# Fast-neutral energy spectrum from a uniform-field sheath

**Problem.** Singly charged Xe ions from a process plasma cross a sheath to a biased neutral-beam plate. On the way they exchange charge with Xe gas atoms. Find the energy spectrum of the resulting neutrals at the plate, per ion entering the sheath. Evaluate it for a sheath one mean free path long.

## Premises and conventions

1. The sheath extends from $x=0$ (plasma edge) to $x=L$ (plate). The field has constant magnitude $F$ and pushes positive ions towards the plate. All motion is along $x$, and $e>0$ is the elementary charge.
2. The ions enter at $x=0$ with zero kinetic energy. The flow is steady, and no ions are created by ionization in the sheath.
3. Charge exchange is the one collision process of the ions. Its mean free path $\lambda$ is independent of ion energy and of position.
4. In a charge exchange the ion becomes a neutral that keeps its full velocity, while the struck gas atom becomes an ion at rest.
5. The neutrals reach the plate without losing energy or number.

Every neutral formed from an accelerated ion is called a fast neutral, whatever its energy. $N(E)\,dE$ is the mean number of fast neutrals with energy between $E$ and $E+dE$ that arrive at the plate per ion entering at $x=0$. Two abbreviations are used:

$$T=eF\lambda,\qquad a=\frac{L}{\lambda}.$$

$T$ is an energy, namely the energy gained over one mean free path.

## Step 1: where ions start from rest

Each charge exchange removes one moving ion and supplies one ion at rest at the same place. With no other source or loss, the steady ion flux is the same at every $x$. Per entering ion, one ion therefore crosses each plane on average.

By premise 3, an ion crossing a slice $dx$ exchanges charge there with probability $dx/\lambda$, whatever its energy. The mean number of cold ions born in the slice is thus

$$dn_{\text{birth}}=\frac{dx}{\lambda}.$$

This agrees with a count of the ions crossing $x$. Entering ions survive to $x$ with probability $e^{-x/\lambda}$, and ions born at $x'$ survive with probability $e^{-(x-x')/\lambda}$:

$$e^{-x/\lambda}+\int_0^x\frac{dx'}{\lambda}\,e^{-(x-x')/\lambda}
=e^{-x/\lambda}+\left(1-e^{-x/\lambda}\right)=1.$$

## Step 2: energy and length of a flight

Call the path of an ion from rest to its next charge exchange, or to the plate, a flight. After a distance $s$ the field has done the work

$$E=eFs,\qquad\text{so}\qquad \frac{s}{\lambda}=\frac{E}{T},\qquad \frac{ds}{\lambda}=\frac{dE}{T}.$$

The probability that a flight ends by charge exchange between $s$ and $s+ds$, provided that this point lies before the plate, is

$$e^{-s/\lambda}\,\frac{ds}{\lambda}=e^{-E/T}\,\frac{dE}{T}.$$

Each such ending yields one neutral of energy $E$. Since $0<s<L$, the energies lie in $0<E<eFL$.

## Step 3: add the two groups of flights

**Flights from the plasma edge.** There is one per entering ion, and it starts at $x=0$. Its contribution is

$$N_0(E)=\frac{1}{T}\,e^{-E/T}.$$

**Flights from births inside the sheath.** A flight of length $s$ can end before the plate if it starts at $x'<L-s$. The mean number of births in that region is

$$\int_0^{L-s}\frac{dx'}{\lambda}=\frac{L-s}{\lambda}=\frac{L}{\lambda}-\frac{E}{T}.$$

Multiplication by the probability from Step 2 gives

$$N_1(E)=\frac{1}{T}\,e^{-E/T}\left(\frac{L}{\lambda}-\frac{E}{T}\right).$$

By premise 5 the spectrum at the plate equals the spectrum at formation. The sum $N_0+N_1$ is therefore the required result:

$$\boxed{N(E)=\frac{1}{T}\,e^{-E/T}\left(1+\frac{L}{\lambda}-\frac{E}{T}\right),\qquad 0<E<eFL,\qquad T=eF\lambda}$$

and $N(E)=0$ for $E>eFL$.

Within the allowed range its slope is

$$\frac{dN}{dE}=-\frac{1}{T^2}\,e^{-E/T}\left(2+a-\frac{E}{T}\right)<0,$$

because $E/T<a$. The spectrum falls from $(1+a)/T$ at low energy to $e^{-a}/T$ just below $eFL$, and then drops to zero.

The more mean free paths the sheath contains, the more steeply the spectrum falls: the curve for $a=4$ is the highest at low energy and the lowest just below $eFL$. Plotted is $eFL\,N(E)$ against $E/(eFL)$ over the allowed range, for four values of $a=L/\lambda$.

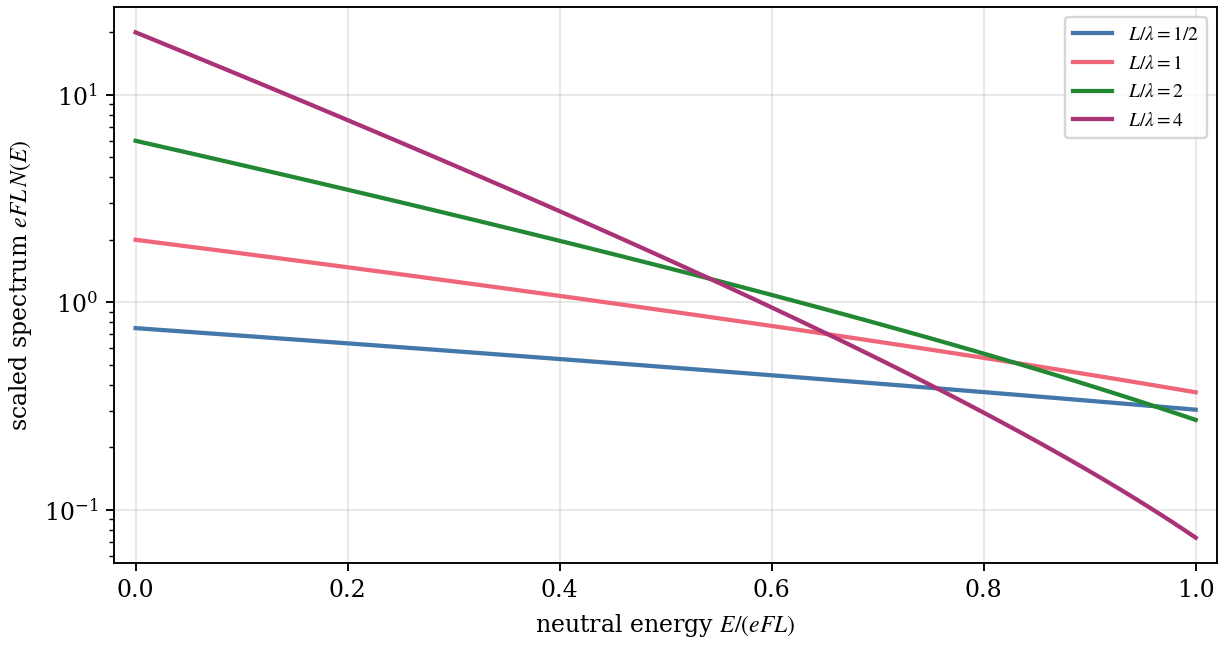

## Step 4: number of neutrals

Let $N_>(E)$ be the number of neutrals with energy above $E$. Put $u=E/T$ and use

$$\frac{d}{dv}\left[(v-a)e^{-v}\right]=(1+a-v)e^{-v}.$$

Then

$$N_>(E)=\int_u^a(1+a-v)e^{-v}\,dv
=\left[(v-a)e^{-v}\right]_u^a=(a-u)e^{-u}.$$

At $E=0$ this becomes

$$\int_0^{eFL}N(E)\,dE=a=\frac{L}{\lambda}.$$

The same number follows from Step 1, where $dx/\lambda$ charge exchanges occur in each slice and each produces one neutral.

## Step 5: energy balance

The energy carried by neutrals per entering ion is $Q_n=\int E\,N(E)\,dE$. Integration by parts with $N=-dN_>/dE$ gives

$$Q_n=\left[-E\,N_>(E)\right]_0^{eFL}+\int_0^{eFL}N_>(E)\,dE.$$

The bracket vanishes at both ends, since $N_>(eFL)=0$. Hence

$$Q_n=T\int_0^a(a-u)e^{-u}\,du=T\left(a-1+e^{-a}\right).$$

For the ions that hit the plate, the entering ions that never collided contribute $aT\,e^{-a}$. Ions born a distance $s$ before the plate contribute energy $eFs$ with weight $e^{-s/\lambda}ds/\lambda$. With $u=s/\lambda$,

$$Q_i=aT\,e^{-a}+T\int_0^a u\,e^{-u}\,du
=aT\,e^{-a}+T\left[1-(1+a)e^{-a}\right]=T\left(1-e^{-a}\right).$$

The sum is

$$Q_n+Q_i=aT=eFL.$$

This is the work done by the field per entering ion: one ion on average crosses each plane, so the work is $eF\,dx$ in each slice.

## Numerical illustration: Xe at a biased neutral-beam plate

Take a sheath voltage $FL=$ 200 V, a length $L=$ 10 mm and $L/\lambda=$ 1. Then

$$F=\frac{FL}{L},\qquad \lambda=\frac{L}{a},\qquad T=eF\lambda$$

give $F=$ 20 V/mm, $\lambda=$ 10 mm and $T=$ 200 eV. With $a=1$ the spectrum is

$$N(E)=\frac{1}{T}\,e^{-E/T}\left(2-\frac{E}{T}\right),\qquad 0<E<T.$$

The first and last rows below are the limits from inside this range.

| $E/(eFL)$ | $E$ (eV) | $N(E)$ (1/eV) | $N_>(E)$ per entering ion |
|---|---|---|---|
| 0 | 0 | 0.0100 | 1 |
| 1/4 | 50 | 0.00681 | 0.584 |
| 1/2 | 100 | 0.00455 | 0.303 |
| 3/4 | 150 | 0.00295 | 0.118 |
| 1 | 200 | 0.00184 | 0 |

On average one fast neutral arrives per entering ion, and 0.303 of them have more than half of the full sheath energy.

The neutrals carry $Q_n=$ 73.6 eV per entering ion. Since their mean number is 1, this is also their mean energy. The ions carry $Q_i=$ 126 eV, and the two amounts add up to $eFL=$ 200 eV.